# TiN on Si or Ti on Si₃N₄: one reaction decides between crossing tie lines

## Problem

A titanium film on silicon nitride and a titanium nitride film on silicon are built from the same three elements. Decide which of the two stacks is stable at $T$ = 1000 K and $p^\circ$ = 100 kPa in the following model of the Ti–Si–N system.

1. The stack is closed and held at fixed temperature and pressure. Equilibrium is the state of least Gibbs energy for the given numbers of Ti, Si and N atoms.
2. Every solid is a line compound, meaning a phase of fixed composition. The solid elements count as line compounds. Each solid is therefore a point in the ternary section, the triangle of compositions at this temperature and pressure.
3. The Gibbs energy of the stack is the sum of the bulk Gibbs energies of its phases. Interface and strain energies are set to zero.
4. Unless a further phase is expressly admitted, the available phases are Ti, Si, TiN and Si₃N₄.

The segment joining two phases is a **tie line** if a mixture of the two is an equilibrium state. Two films are called stable in contact if a tie line joins them.

Let $G_i$ be the Gibbs energy of formation of phase $i$ per mole of formula units, referred to solid Ti, solid Si and N₂ gas at $T$ and $p^\circ$. The nonzero $G_i$ and the molar volumes $V_i$ in the table are assumed, round parameters. All numerical results that rest on them belong to the model and are not data for the real materials.

| Phase | Atoms per formula unit, $m_i$ | $G_i$ (kJ/mol) | $V_i$ (cm³/mol) |
|---|---|---|---|
| Ti | 1 | 0 | 10.5 |
| Si | 1 | 0 | 12 |
| TiN | 2 | −240 | 11.5 |
| Si₃N₄ | 7 | −400 | 44 |

**(a)** Show that the segments Ti–Si₃N₄ and TiN–Si cross, and obtain the balanced exchange reaction from the crossing point.

**(b)** Derive a test that decides which segment is a tie line, and apply it.

**(c)** Find the equilibrium state of 10 nm of Ti on 20 nm of Si₃N₄, and the change of Gibbs energy per unit area.

**(d)** Find the range of nitrogen chemical potential, and of equivalent N₂ pressure, in which the stable pair coexists.

**(e)** Admit a fifth line compound, TiSi₂, with an assumed Gibbs energy of formation of either −130 kJ/mol or −150 kJ/mol. Determine in each case whether the verdict of (b) survives.

## Solution

### (a) A crossing is a balanced reaction

Describe phase $i$ by its vector of atom fractions $\mathbf x_i$. A mixture of phases A and B, with a fraction $s$ of all its atoms in B, has the overall composition $(1-s)\mathbf x_A+s\,\mathbf x_B$. As $s$ runs from 0 to 1, this point traces the segment A–B.

Two segments A–B and C–D cross if they do not lie on one line and share a point $\mathbf x^*$ interior to both:

$$\mathbf x^*=(1-s)\,\mathbf x_A+s\,\mathbf x_B=(1-t)\,\mathbf x_C+t\,\mathbf x_D,\qquad 0<s<1,\quad 0<t<1. \tag{1}$$

Take $N$ atoms of this composition. Dividing the number of atoms in each phase by its $m_i$ gives the numbers of formula units:

$$a=\frac{N(1-s)}{m_A},\qquad b=\frac{Ns}{m_B},\qquad c=\frac{N(1-t)}{m_C},\qquad d=\frac{Nt}{m_D}. \tag{2}$$

Equation (1) says that both mixtures contain the same number of atoms of each element. Hence

$$a\,\mathrm A+b\,\mathrm B=c\,\mathrm C+d\,\mathrm D \tag{3}$$

is a balanced reaction, and all four coefficients are positive.

For the present system use the coordinates $(x_{\mathrm{Si}},x_{\mathrm N})$, with $x_{\mathrm{Ti}}=1-x_{\mathrm{Si}}-x_{\mathrm N}$. The four points are A = Ti at $(0,0)$, B = Si₃N₄ at $(3/7,4/7)$, C = TiN at $(0,1/2)$ and D = Si at $(1,0)$. The two components of Eq. (1) read

$$\frac{3s}{7}=t,\qquad \frac{4s}{7}=\frac{1-t}{2}.$$

Substituting the first into the second gives $s=7/11$ and then $t=3/11$. Both lie between 0 and 1, so the segments cross, at $x_{\mathrm{Ti}}=4/11$, $x_{\mathrm{Si}}=3/11$, $x_{\mathrm N}=4/11$. With $N=11$, Eq. (2) gives $a=4$, $b=1$, $c=4$ and $d=3$:

$$4\,\mathrm{Ti}+\mathrm{Si_3N_4}=4\,\mathrm{TiN}+3\,\mathrm{Si}. \tag{4}$$

Each side holds 4 Ti, 3 Si and 4 N atoms.

### (b) The sign of one Gibbs energy decides

Let $n_i$ be the amount of phase $i$ in moles of formula units. By premises 2 and 3,

$$G=\sum_i n_i\,G_i, \tag{5}$$

where the $G_i$ do not depend on the amounts. Using formation energies shifts $G$ by a constant, because the number of atoms of each element is fixed.

Conservation of the three elements places three linear conditions on the four amounts. These conditions are independent, since the four composition points do not lie on one line. One degree of freedom remains, and reaction (3) supplies it. Every state accessible from initial amounts $n_i^0$ therefore has the form

$$n_A=n_A^0-a\xi,\qquad n_B=n_B^0-b\xi,\qquad n_C=n_C^0+c\xi,\qquad n_D=n_D^0+d\xi,$$

where $\xi$ is the extent of reaction in moles. No amount can be negative, so

$$-\min\!\left(\frac{n_C^0}{c},\frac{n_D^0}{d}\right)\le\xi\le\min\!\left(\frac{n_A^0}{a},\frac{n_B^0}{b}\right). \tag{6}$$

Inserting the amounts into Eq. (5) gives

$$G(\xi)=G(0)+\xi\,\Delta G,\qquad \Delta G=c\,G_C+d\,G_D-a\,G_A-b\,G_B. \tag{7}$$

The Gibbs energy is a straight line in $\xi$. If its slope is nonzero, the minimum lies at one end of the interval (6). There are three cases.

- **$\Delta G<0$.** The minimum is at the upper end, where A or B is used up, so A and B cannot coexist. A mixture of C and D alone already sits at that end and is in equilibrium. C–D is a tie line and A–B is not.
- **$\Delta G>0$.** The minimum is at the lower end, where C or D is used up. A–B is a tie line and C–D is not.
- **$\Delta G=0$.** All allowed values of $\xi$ have the same Gibbs energy, and the four phases can coexist.

This is the single-reaction test: **for $\Delta G\ne0$, at most one of two crossing segments is a tie line, and with no other phase competing it is the one on the side of the reaction with the lower Gibbs energy.** The initial amounts do not enter $\Delta G$, so under premises 1 to 4 the verdict is independent of the film thicknesses.

For reaction (4) the elemental solids contribute zero, and

$$\Delta G=4\,G_{\mathrm{TiN}}-G_{\mathrm{Si_3N_4}}. \tag{8}$$

With the assumed values,

$\Delta G$ = 4 × (−240 kJ/mol) − (−400 kJ/mol) = **−560 kJ/mol**.

The sign is negative. In the model, **TiN is stable on Si, and Ti is not stable on Si₃N₄**.

The magnitude of $\Delta G$ depends on the chosen $N$, whereas $\Delta G/N$ does not. By Eq. (2), this ratio is the difference in Gibbs energy per mole of atoms between the two mixtures at the crossing point. Here $\Delta G/11$ = −50.9 kJ per mole of atoms, or −0.528 eV per atom.

The four phases span a quadrilateral in the section, with the two crossing segments as its diagonals. The tie line TiN–Si divides it into two three-phase triangles, Ti–TiN–Si and TiN–Si–Si₃N₄.

### (c) The end state of the unstable stack

From here to the end of this part, amounts and the extent of reaction are taken per unit area. A film of thickness $h_i$ holds $n_i=h_i/V_i$, so

- $n^0_{\mathrm{Ti}}$ = (10 nm)/(10.5 cm³/mol) = 9.52 × 10⁻⁴ mol/m²,
- $n^0_{\mathrm{Si_3N_4}}$ = (20 nm)/(44 cm³/mol) = 4.55 × 10⁻⁴ mol/m².

Since $\Delta G<0$, equilibrium lies at the upper limit of Eq. (6). Of the two candidates, $n^0_{\mathrm{Ti}}/4$ is smaller than $n^0_{\mathrm{Si_3N_4}}$. Titanium runs out first, at

$\xi=n^0_{\mathrm{Ti}}/4$ = 2.38 × 10⁻⁴ mol/m².

Multiplying each final amount by its molar volume gives an equivalent thickness, the volume of that phase per unit area.

| Phase | Final amount | Equivalent thickness (nm) |
|---|---|---|
| Ti | $n^0_{\mathrm{Ti}}-4\xi$ | 0 |
| Si₃N₄ | $n^0_{\mathrm{Si_3N_4}}-\xi$ | 9.52 |
| TiN | $4\xi$ | 11.0 |
| Si | $3\xi$ | 8.57 |

The end state lies in the triangle TiN–Si–Si₃N₄. By Eq. (7), the Gibbs energy per unit area changes by

$\xi\,\Delta G$ = (2.38 × 10⁻⁴ mol/m²) × (−560 kJ/mol) = **−133 J/m²**.

Both reactants vanish together when $n^0_{\mathrm{Si_3N_4}}=n^0_{\mathrm{Ti}}/4$, which corresponds to the thickness ratio

$h_{\mathrm{Si_3N_4}}/h_{\mathrm{Ti}}=V_{\mathrm{Si_3N_4}}/(4V_{\mathrm{Ti}})$ = 1.05.

A stack with this ratio has the composition of the crossing point and converts entirely to TiN and Si. A larger ratio leaves Si₃N₄ over, and a smaller one leaves Ti.

### (d) The nitrogen window of the stable pair

Assign a chemical potential $\mu_e$ to each element $e$, per mole of atoms and on the same reference as the $G_i$. If a formula unit of phase $i$ contains $m_{ei}$ atoms of element $e$, define the excess

$$D_i=G_i-\sum_e m_{ei}\,\mu_e.$$

With $N_e=\sum_i m_{ei}n_i$ the fixed amount of element $e$, Eq. (5) becomes

$$G=\sum_e N_e\,\mu_e+\sum_i n_i\,D_i. \tag{9}$$

The first sum is the same for all accessible states. Suppose the potentials can be chosen so that $D_i=0$ for the phases present and $D_i\ge0$ for all others. The second sum is then zero for the given state and cannot be negative for any other, so the given state is an equilibrium. This argument holds for any number of competing phases.

For TiN on Si, the two equalities give $\mu_{\mathrm{Si}}=0$ and $\mu_{\mathrm{Ti}}=G_{\mathrm{TiN}}-\mu_{\mathrm N}$. The absent phases then have

$$D_{\mathrm{Ti}}=\mu_{\mathrm N}-G_{\mathrm{TiN}},\qquad D_{\mathrm{Si_3N_4}}=G_{\mathrm{Si_3N_4}}-4\mu_{\mathrm N}.$$

Both are non-negative when

$$G_{\mathrm{TiN}}\le\mu_{\mathrm N}\le\tfrac14\,G_{\mathrm{Si_3N_4}}. \tag{10}$$

At the lower limit Ti can coexist with the pair, and at the upper limit Si₃N₄ can. The window runs from −240 kJ/mol to −100 kJ/mol. By Eq. (8), its width is $-\Delta G/4$ = 140 kJ/mol. A window of positive width thus exists if and only if $\Delta G<0$, in agreement with (b).

The equivalent pressure $p_{\mathrm{N_2}}$ is the pressure of ideal nitrogen gas with the same chemical potential. A molecule holds two atoms, so with the gas constant $R$,

$$2\mu_{\mathrm N}=RT\ln\frac{p_{\mathrm{N_2}}}{p^\circ},\qquad p_{\mathrm{N_2}}=p^\circ\exp\!\left(\frac{2\mu_{\mathrm N}}{RT}\right). \tag{11}$$

With $RT$ = 8.31 kJ/mol, the limits of Eq. (10) correspond to **8.5 × 10⁻²¹ Pa** and **3.6 × 10⁻⁶ Pa**.

Nitrogen gas at the applied pressure $p^\circ$ has the excess $D_{\mathrm{N_2}}=-2\mu_{\mathrm N}$, which is positive throughout the window. Admitting this gas as a further phase of the closed system therefore leaves TiN on Si stable.

### (e) A competing silicide

The two halves of the verdict rest on different premises. The rejection of Ti–Si₃N₄ needs just one accessible state of lower Gibbs energy, and reaction (4) provides it whatever other phases exist. The acceptance of TiN–Si used premise 4 and has to be tested again.

TiSi₂ lies at $(2/3,0)$. Solving Eq. (1) for the segments TiN–Si and TiSi₂–Si₃N₄ gives $s=11/19$ and $t=7/19$, so these segments also cross. With $N=19$, Eq. (2) yields

$$4\,\mathrm{TiN}+11\,\mathrm{Si}=4\,\mathrm{TiSi_2}+\mathrm{Si_3N_4}, \tag{12}$$

with the reaction Gibbs energy

$$\Delta G'=4\,G_{\mathrm{TiSi_2}}+G_{\mathrm{Si_3N_4}}-4\,G_{\mathrm{TiN}}=4\,G_{\mathrm{TiSi_2}}-\Delta G. \tag{13}$$

If $\Delta G'<0$, reaction (12) rules out TiN–Si. To settle the opposite case with all five solids competing, add the condition $D_{\mathrm{TiSi_2}}=G_{\mathrm{TiSi_2}}-G_{\mathrm{TiN}}+\mu_{\mathrm N}\ge0$ to those of part (d). For negative $G_{\mathrm{TiSi_2}}$ it is stricter than the condition for Ti, and the window becomes

$$G_{\mathrm{TiN}}-G_{\mathrm{TiSi_2}}\le\mu_{\mathrm N}\le\tfrac14\,G_{\mathrm{Si_3N_4}}. \tag{14}$$

Its width is $\Delta G'/4$. TiN–Si therefore remains a tie line when $\Delta G'>0$, that is, when $G_{\mathrm{TiSi_2}}$ lies above the threshold $\Delta G/4$ = **−140 kJ/mol**.

**First assumed value.** Equation (13) gives

$\Delta G'$ = 4 × (−130 kJ/mol) − (−560 kJ/mol) = +40 kJ/mol.

TiN on Si stays stable. Its window narrows to 10 kJ/mol, and the lower equivalent pressure rises to 3.2 × 10⁻⁷ Pa. The end state of part (c) has $\mu_{\mathrm N}$ at the upper limit, which still satisfies Eq. (14), so it too remains an equilibrium.

**Second assumed value.** Equation (13) gives

$\Delta G'$ = 4 × (−150 kJ/mol) − (−560 kJ/mol) = −40 kJ/mol.

TiN on Si now lowers its Gibbs energy by forming TiSi₂ and Si₃N₄, while Ti on Si₃N₄ is still ruled out by reaction (4). In this version of the model, neither of the two original crossing segments is a tie line.

The two limits of Eq. (14) cross at the threshold $G_{\mathrm{TiSi_2}}$ = −140 kJ/mol, where the nitrogen window of TiN on Si closes. The figure shows them against $G_{\mathrm{TiSi_2}}$ at fixed $G_{\mathrm{TiN}}$ = −240 kJ/mol and $G_{\mathrm{Si_3N_4}}$ = −400 kJ/mol, together with the lower limit of Eq. (10), which holds without the silicide. To the right of the crossing, where the first assumed value lies, the pair is stable for $\mu_{\mathrm N}$ between the two crossing lines; to the left, where the second lies, no $\mu_{\mathrm N}$ satisfies both limits.

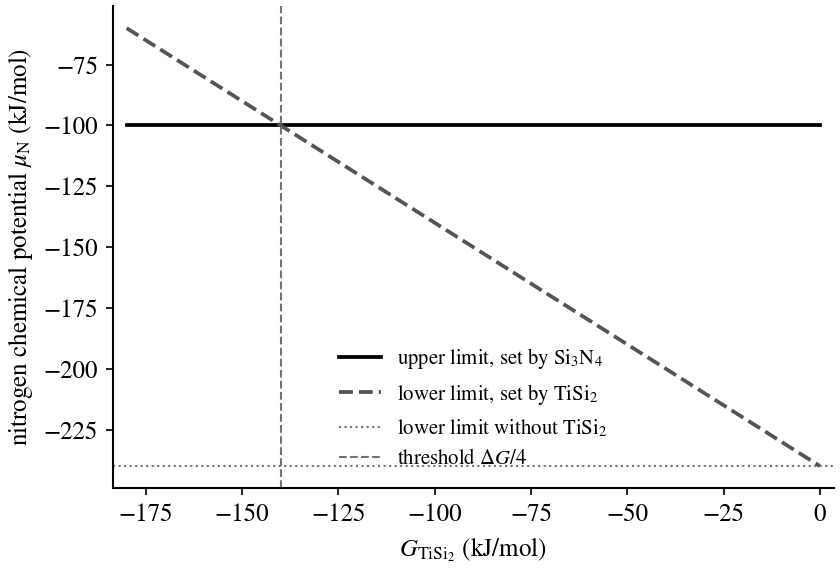

